## A warm gap taken for $\Delta_0$: a wrong attempt and its repair

**Premises.** I use isotropic BCS mean-field theory with a constant single-spin density of states $N_0$ and an attraction $V$ for $|\xi|<\hbar\omega_D$, with $\xi$ measured from the Fermi level. With $\lambda=N_0V$ and $E=\sqrt{\xi^2+\Delta^2}$,

$$\frac1\lambda=\int_0^{\hbar\omega_D}\frac{\tanh(E/2k_BT)}{E}\,d\xi. \tag{1}$$

Weak coupling means $\hbar\omega_D\gg\Delta_0,k_BT_c$, where $\Delta_0=\Delta(0)$.

My model sample has an assumed $T_c$ of 7 K and an assumed ratio $R=2\Delta_0/k_BT_c$ of 4.4. I generate its gap readings by assuming that $\Delta/\Delta_0$ follows curve (3) below. For $\Theta_D=\hbar\omega_D/k_B$ I take the Debye temperature of Pb, 105 K (compiled value, Wikipedia). The results are the model's, not lead's.

### The attempt (wrong)

At $T=0$, (1) gives $1/\lambda=\operatorname{arsinh}(\hbar\omega_D/\Delta_0)$. At $T_c$ the gap vanishes, and $\int_0^X\tanh x\,dx/x\to\ln(4e^\gamma X/\pi)$ for large $X$, with $\gamma$ Euler's constant. At weak coupling, therefore,

$$\Delta_0=2\hbar\omega_De^{-1/\lambda},\qquad k_BT_c=\frac{2e^\gamma}{\pi}\hbar\omega_De^{-1/\lambda}.$$

Dividing eliminates both $\lambda$ and $\omega_D$:

$$R_{\rm BCS}=2\pi e^{-\gamma}, \tag{2}$$

which is 3.528.

At $T_1$ = 5 K my sample reads 1.08 meV. I set $\Delta_0=\Delta(T_1)$ and obtain a ratio of 3.58, just 1.6% above (2). I conclude, wrongly, that the sample obeys weak-coupling theory.

### The symptom

I repeat the recipe at two other temperatures:

| $T$ (K) | $\Delta(T)$ (meV) | supposed $R$ |
|---|---|---|
| 2 | 1.32 | 4.39 |
| 5 | 1.08 | 3.58 |
| 6 | 0.819 | 2.72 |

Both $\Delta_0$ and $T_c$ are constants of the sample, so their ratio cannot depend on the temperature of the reading. Mine does.

### The faulty line

It is "$\Delta_0=\Delta(T_1)$". Equation (2) stands, but its $\Delta_0$ came from setting the hyperbolic tangent in (1) to one, which is the limit $T\to0$.

### The mended derivation

I keep $\tanh(E/2k_BT)=1-2f(E)$, with $f(E)=1/(e^{E/k_BT}+1)$. At weak coupling the first term integrates to $\ln(2\hbar\omega_D/\Delta)$, and the convergent thermal integral extends to infinity. Subtracting $1/\lambda=\ln(2\hbar\omega_D/\Delta_0)$ leaves

$$\ln\frac{\Delta_0}{\Delta}=2\int_0^\infty\frac{f(E)}{E}\,d\xi.$$

With $\delta=\Delta/\Delta_0$, $t=T/T_c$, $u=\xi/\Delta_0$ and $\epsilon=\sqrt{u^2+\delta^2}$, equation (2) turns this into

$$\ln\frac1\delta=2\int_0^\infty\frac{du}{\epsilon\left[\exp(\pi e^{-\gamma}\epsilon/t)+1\right]}. \tag{3}$$

No material parameter remains, so $\delta(t)$ is universal within these premises: the law of corresponding states. The right side is positive, hence $\delta<1$ for $0<t<1$, and the slip underestimates $\Delta_0$. The prediction to compare with a warm reading is

$$\frac{2\Delta(T)}{k_BT_c}=2\pi e^{-\gamma}\,\delta(t).$$

### Size of the error

At $T_1$, $t$ = 0.714 and (3) gives $\delta$ = 0.815. Weak coupling predicts 2.87; my reading of 3.58 exceeds this by 25%, so the sample fails the test.

Dividing the reading by $\delta$ restores $\Delta_0$ = 1.33 meV and $R$ = 4.4. The slip made both 19% too small. It would hide the failure completely at 5.09 K, where $\delta=R_{\rm BCS}/R$.

The plot below shows $2\Delta(T)/k_BT_c$ against the temperature of the reading for my sample, with $R$ = 4.4, and for weak coupling, both with $T_c$ = 7 K. The sample's curve lies 25% above the weak-coupling curve at every temperature below $T_c$. It crosses the horizontal line $R_{\rm BCS}$ at 5.09 K, so my reading at 5 K agreed with (2) only by accident.

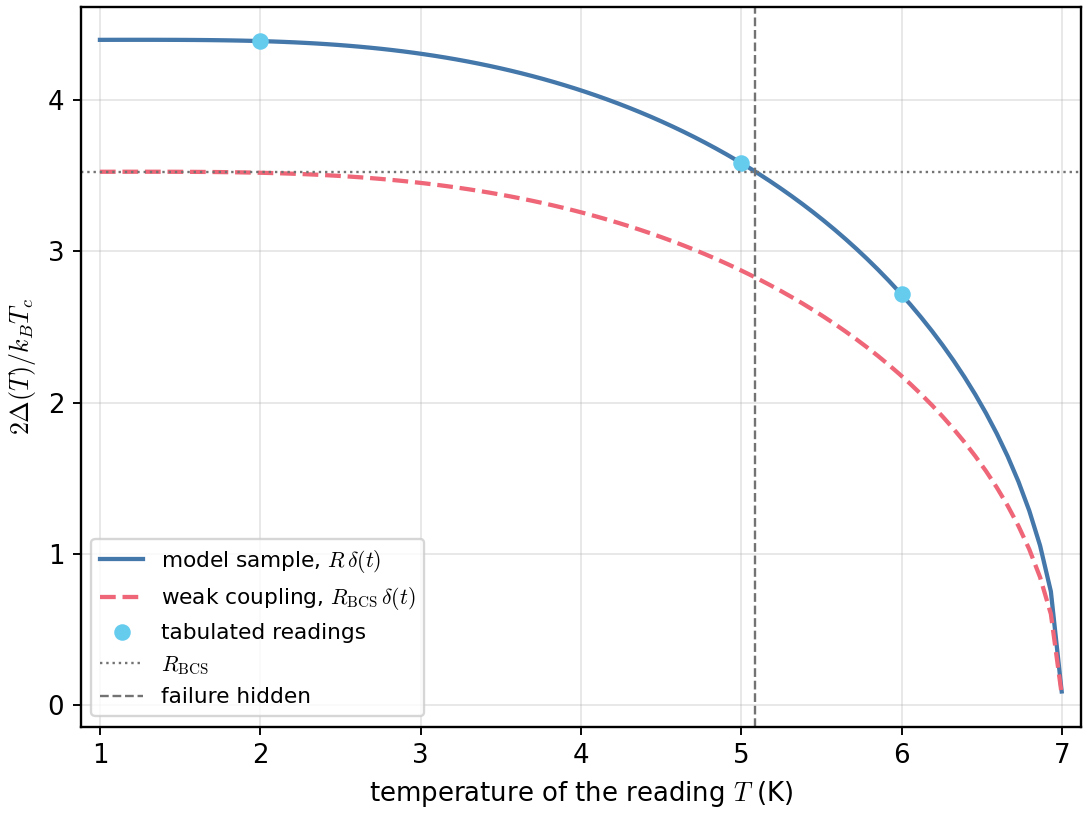

Keeping the finite cutoff does not rescue the agreement. Equation (1) at $T_c$ fixes $\lambda$ = 0.353, and then $2\Delta_0/k_BT_c=2\Theta_D/[T_c\sinh(1/\lambda)]$ = 3.54, within 1% of (2) and still below the sample's 4.4.